# Lattice-constant tolerance and supercell size for a Ge atom in Si

The solution energy of one Ge atom in Si, calculated with a classical Stillinger–Weber potential, carries two numerical errors that call for different remedies (Fig. 1). The interaction with periodic images fades as the cell grows, and it is the only error left in panel (d). A lattice constant that is too small adds a second error, visible as the level at which the black curves flatten in panels (a) to (c). This level does not fall with cell size because every cell built with the same wrong lattice constant has the same strain $e$, and the Ge atom, which pushes its surroundings outward, must make room against the same host pressure. To first order the added energy is $|e|\,\mathrm{tr}P$, where $\mathrm{tr}P = 4.58$ eV is the trace of the defect's elastic dipole tensor. The orange curve, often used to decide when a cell is large enough, is practically the same in all four panels and therefore carries no information about the lattice constant. At 1728 atoms in panel (a), it lies more than three decades below the true error. Even in panel (d) it ends below the black curve: for an image error that falls roughly as the inverse number of atoms, the last change equals the remaining error only if the cell was doubled, and the final step enlarges it by a factor of just 1.73.

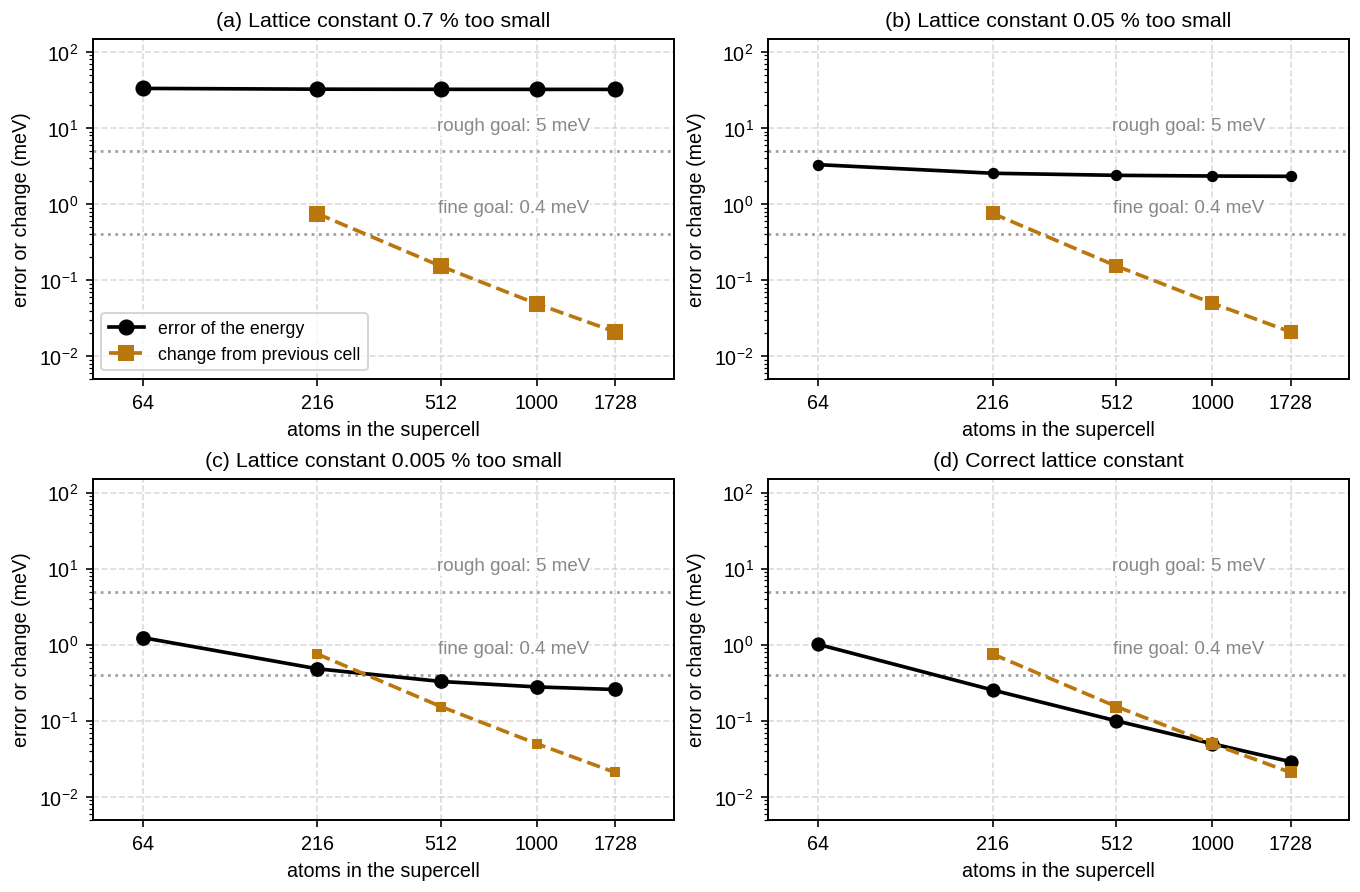

**Figure 1. Numerical error of the Ge solution energy against supercell size, for four choices of the host lattice constant.** Black circles: error relative to the energy at the correct lattice constant (5.4309 Å in this model), extrapolated to infinite cell size. Orange squares: change from the next smaller cell. Dotted lines: two accuracy goals. Atoms were relaxed in cells of fixed size, with the bulk reference at the same strain and fixed chemical potentials. Panels (a) and (d) rest on direct calculations at each size; in (b) and (c), the strain shift obtained from the dipole tensor was added to the image errors of (d). The goals concern convergence within the model, not agreement with experiment.

The two errors have the same sign here, so a setting can be chosen by sharing the allowed error between them. For the rough goal of 5 meV, the 64-atom cell is sufficient: its image error, read from panel (d), is about 1 meV, which leaves 4 meV for strain and permits a lattice constant up to $4\ \mathrm{meV}/4580\ \mathrm{meV} \approx 0.09\,\%$ too small. Panel (b) lies within this limit. For the fine goal of 0.4 meV, the 216-atom cell already spends about 0.25 meV on images. The remaining 0.15 meV permits only $0.15/4580 \approx 0.003\,\%$, or about 0.0002 Å. The lattice constant of panel (c) misses this tolerance, and the price is the step from 216 atoms to the first cell whose black circle lies below the lower dotted line. We therefore recommend 216 atoms with the lattice constant converged to 0.003 %, since the extra digits come from a bulk calculation on a small periodic cell, whereas the alternative enlarges every defect calculation. For another defect the same budget applies with its own $\mathrm{tr}P$ and image error: at a given allowance for strain, twice the trace halves the permitted error of the lattice constant.